\section*{Indirect gap from p--d repulsion in a rocksalt oxide: limits and scaling}

\subsection*{1. Model and conventions}

Rocksalt lattice, cation--anion distance $d$, wavevector $\mathbf k=(k,0,0)$, phase $\theta=kd$. The line runs from $\Gamma$ ($\theta=0$) to X ($\theta=\pi$). Basis: orthonormal O 2p orbitals and a filled cation d shell. Spin--orbit coupling and direct d--d hopping are left out. Premises:
\begin{itemize}
\item The O 2p level at $\Gamma$ is the zero of energy. The d level lies at $-D$, with $D>0$.
\item $V$ is the $\pi$ matrix element between $d_{xy}$ and $p_y$ on the anion at $+d\,\hat x$.
\item Anion--anion hopping reaches nearest anions, whose $x$ displacements are $0$ and $\pm d$. By symmetry it gives the transverse p band the energy $-B(1-\cos\theta)$. We take $0\le 2B<D$.
\item The conduction minimum is at $\Gamma$.
\end{itemize}

\textbf{Selection rule.} Inversion about a cation leaves d orbitals even and turns a p orbital into minus its partner on the opposite anion. The two matrix elements therefore have opposite signs. For $p_y$ the anions along $\pm y$ and $\pm z$ carry equal phases and cancel. Those along $\pm x$ couple to $d_{xy}$ alone and give
\begin{equation}
V\left(e^{i\theta}-e^{-i\theta}\right)=2iV\sin\theta .
\end{equation}
This vanishes at $\Gamma$ and at X. The $p_z$ band with $d_{xz}$ is its degenerate twin.

\textbf{Dilution.} In Cd$_{1-x}$Mg$_x$O let Mg carry no d level, and let $D$, $V$, $B$ and $d$ be independent of $x$. Acting on the p Bloch state $|p_k\rangle$, the coupling creates d amplitude on Cd sites, a fraction $1-x$ of all cations. The squared norm of this d part is
\begin{equation}
4(1-x)|V|^2\sin^2\theta .
\end{equation}
Call the normalised d part $|D_k\rangle$. Up to a phase, the Hamiltonian in the space of $|p_k\rangle$ and $|D_k\rangle$ is
\begin{equation}
H_k=\begin{pmatrix}-B(1-\cos\theta) & 2g\sin\theta\\ 2g\sin\theta & -D\end{pmatrix},
\qquad g=V\sqrt{1-x}.
\end{equation}
For $x=0$ translation symmetry closes this space, and the upper root $E(k)$ is the transverse band. For $x>0$ the Ritz principle makes $E(k)$ a lower bound on the highest valence level of any arrangement with that composition. The p states at $\Gamma$ stay eigenstates at energy 0 in each arrangement, because the cancellation holds at every cation separately. Hence $E(k)>0$ for some $k$ puts the highest valence level above the $\Gamma$ p states. Below, ``band'' for $x>0$ means $E(k)$.

\subsection*{2. Dimensional analysis}

The energies $D,V,B$, the lengths $k^{-1},d$ and the pure number $x$ allow $E/D$ to depend on $V/D$, $B/D$, $kd$ and $x$. The matrix reduces these four to three:
\begin{equation}
Q=\frac{4|V|^2(1-x)}{D^2},\qquad \beta=\frac{B}{D},\qquad \theta=kd .
\end{equation}
Dilution and coupling enter through the one product $V^2(1-x)$.

For a flat p band, $\beta=0$, one variable is left, $q=Q\sin^2\theta$. The rise $\Delta$ above the $\Gamma$ level is
\begin{equation}
\Delta=\sqrt{\frac{D^2}{4}+4|V|^2(1-x)\sin^2 kd}-\frac D2=D\,f(q),\qquad f(q)=\frac{\sqrt{1+4q}-1}{2}.
\end{equation}
It is largest at $kd=\pi/2$, halfway to X. For $\beta=0$ and $x<1$, any $V\neq0$ thus moves the valence maximum away from $\Gamma$, and the gap is indirect.

\subsection*{3. Flat p band: regimes}

\textbf{Both ends of $q$.} Expanding the root,
\begin{align}
f&=q-q^2+2q^3-\dots &&(q\to0),\\
f&=\sqrt q-\tfrac12+\frac{1}{8\sqrt q}-\dots &&(q\to\infty).
\end{align}
From $f(1+f)=q$ follows $q/f=1+f$. The perturbative value $q$ therefore exceeds $f$ by the relative amount $f$.

\textbf{Crossover.} The leading forms $q$ and $\sqrt q$ meet at $q=1$. The local exponent
\begin{equation}
\frac{d\ln f}{d\ln q}=\frac12\left(1+\frac1{\sqrt{1+4q}}\right)
\end{equation}
falls from 1 to $1/2$ and passes its midpoint $3/4$ at $q=3/4$.

\textbf{Coupling and depth.} With $s=|\sin\theta|>0$ and $g>0$,
\begin{align}
\Delta&\simeq\frac{4g^2s^2}{D}-\frac{16g^4s^4}{D^3} &&(2gs\ll D),\\
\Delta&\simeq2gs-\frac D2+\frac{D^2}{16gs} &&(2gs\gg D).
\end{align}
A deep d level gives $\Delta\propto V^2/D$. A shallow one gives a rise linear in $V$, and the depth enters as the correction $-D/2$.

\textbf{Wavevector.} Near $\Gamma$,
\begin{equation}
\frac{\Delta}{D}=Q\theta^2-\left(\frac Q3+Q^2\right)\theta^4+\dots
\end{equation}
The two terms are equal in size at $\theta^2=1/(Q+1/3)$. For $Q\gg1$ the parabola thus ends near $kd\sim Q^{-1/2}$.

\textbf{Composition.} Let $Q_0=4|V|^2/D^2$. At $kd=\pi/2$,
\begin{equation}
\frac{d\Delta}{dx}=-\frac{DQ_0}{\sqrt{1+4Q_0(1-x)}} .
\end{equation}
Hence $\Delta(x)\simeq\Delta(0)-xDQ_0/\sqrt{1+4Q_0}$ for small $x$, and $\Delta\simeq DQ_0(1-x)$ for $x\to1$. The crossover $q=1$ lies at $1-x=1/Q_0$, which is a composition of the alloy if $2|V|\ge D$.

\subsection*{4. Dispersive p band: a threshold}

For $B>0$ the p band falls away from $\Gamma$ and competes with the repulsion. To second order in $\theta$,
\begin{equation}
E\simeq\left(\frac{4g^2}{D}-\frac B2\right)(kd)^2 .
\end{equation}

\textbf{Maximum on the line.} Put $u=1-\cos\theta$, so $\sin^2\theta=u(2-u)$. The secular equation is
\begin{equation}
(E+Bu)(E+D)=4g^2u(2-u).
\end{equation}
Differentiate with respect to $u$ and set $dE/du=0$:
\begin{equation}
u_*=1-\frac{B(E+D)}{8g^2}.
\end{equation}
Inserting this in the secular equation gives $E(E+D)=4g^2u_*^2$. This is a quadratic in $E+D$, with the positive root
\begin{equation}
E_{\max}=\frac{8g^2}{\sqrt{D^2-2BD+16g^2}-D+B}-D .
\end{equation}
It applies for $8g^2>BD$, where $0<u_*\le1$. For $8g^2\le BD$ the secular equation has two negative roots at every $u>0$, and the maximum of $E(k)$ is at $\Gamma$. The condition for a maximum of $E(k)$ away from $\Gamma$ is
\begin{equation}
8|V|^2(1-x)>BD\quad\Longleftrightarrow\quad x<x_c=1-\frac{BD}{8|V|^2}.
\end{equation}
It suffices for an indirect gap: a still higher valence state in another band or direction also lies above the $\Gamma$ p level. For $x\ge x_c$ the bound $E(k)$ does not exceed 0 and leaves open whether the gap is indirect.

\textbf{Small $B$.} At first order the band loses $B$ times the p weight of the state at $kd=\pi/2$:
\begin{equation}
E_{\max}\simeq Df(Q)-\frac B2\left(1+\frac1{\sqrt{1+4Q}}\right).
\end{equation}
This is the expectation value of $H_k$ in the state for $B=0$, so by the Ritz principle it is a lower bound on $E_{\max}$.

\textbf{Near threshold.} Let $\eta=1-BD/(8g^2)=(x_c-x)/(1-x)$. For $\eta\to0^+$, $u_*\simeq\eta$, and
\begin{equation}
k_*d\simeq\sqrt{2\eta},\qquad E_{\max}\simeq\frac{4g^2\eta^2}{D}=\frac{4|V|^2(x_c-x)^2}{D(1-x)} .
\end{equation}
The maximum leaves $\Gamma$ as a square root, while the energy gain starts quadratically.

\textbf{Strong coupling.} For $Q\to\infty$ at fixed $\beta$, $\cos k_*d\simeq\beta/(2\sqrt Q)$. The maximum returns to the flat-band position $kd=\pi/2$.

\subsection*{5. Numbers for the diluted alloy model}

Assumed parameters: $D=$ 6 eV, $V=$ 0.8 eV, $B=$ 0.3 eV. All results below belong to this model.

At $x=0$, $Q_0=$ 0.0711. This is below 1, so the strong-coupling crossover is not reached at any composition. The perturbative rise $4|V|^2/D$ is 0.427 eV, and it exceeds the flat-band root by 6.7\%.

The threshold composition is $x_c=$ 0.648. At $x=0$ the same threshold, with one parameter varied and the other two held, lies at
\begin{itemize}
\item $V_c=\sqrt{BD/8}=$ 0.474 eV, with an indirect gap for larger $V$;
\item $D_c=8|V|^2/B=$ 17.1 eV, with an indirect gap for smaller $D$;
\item $B_c=8|V|^2/D=$ 0.853 eV, with an indirect gap for smaller $B$.
\end{itemize}

In the table, $\Delta_{\max}$ is the flat-band rise at $kd=\pi/2$. $E_{\max}$ and $k_*$ include $B$.

\begin{center}
\begin{tabular}{ccccc}
$x$ & $Q$ & $\Delta_{\max}$ (eV) & $E_{\max}$ (eV) & $k_*d/\pi$\\
\hline
0 & 0.0711 & 0.400 & 0.169 & 0.382\\
0.25 & 0.0533 & 0.305 & 0.0868 & 0.342\\
0.5 & 0.0356 & 0.206 & 0.0185 & 0.251\\
0.75 & 0.0178 & 0.105 & 0 & 0
\end{tabular}
\end{center}

The last row lies beyond $x_c$: the repulsion is still present, but the fall of the p band outweighs it.

The plot below shows $E(k)$ from $\Gamma$ to halfway to X for the four compositions of the table, with $D=$ 6 eV, $V=$ 0.8 eV and $B=$ 0.3 eV held fixed. As $x$ grows to 0.5, the maximum sinks and moves towards $\Gamma$, but stays above the $\Gamma$ level. At $x=$ 0.75 the band falls from $\Gamma$ onwards.

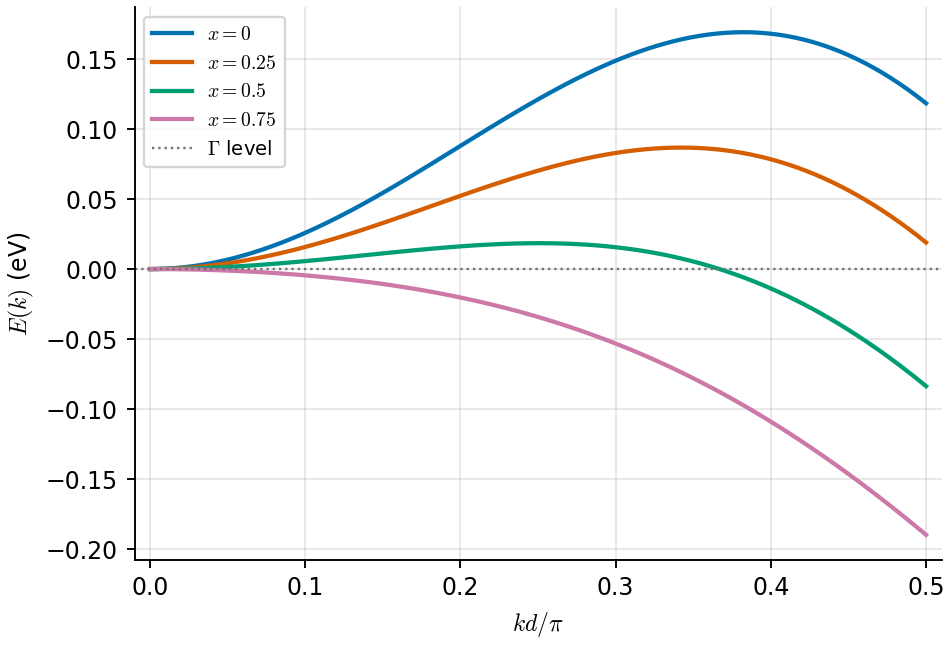

Two checks of the limiting forms:
\begin{itemize}
\item At $x=0$ the first-order formula in $B$ gives 0.118 eV, below the full 0.169 eV as the bound requires.
\item At $x=$ 0.5 the threshold formula gives 0.0188 eV, against the full 0.0185 eV.
\end{itemize}

With the conduction minimum at $\Gamma$, the indirect gap lies below the direct gap at $\Gamma$ by at least $E_{\max}$. Dilution reduces this bound faster than the flat-band rise: from $x=0$ to $x=$ 0.5, $\Delta_{\max}$ falls to 52\% of its initial value and $E_{\max}$ to 11\%.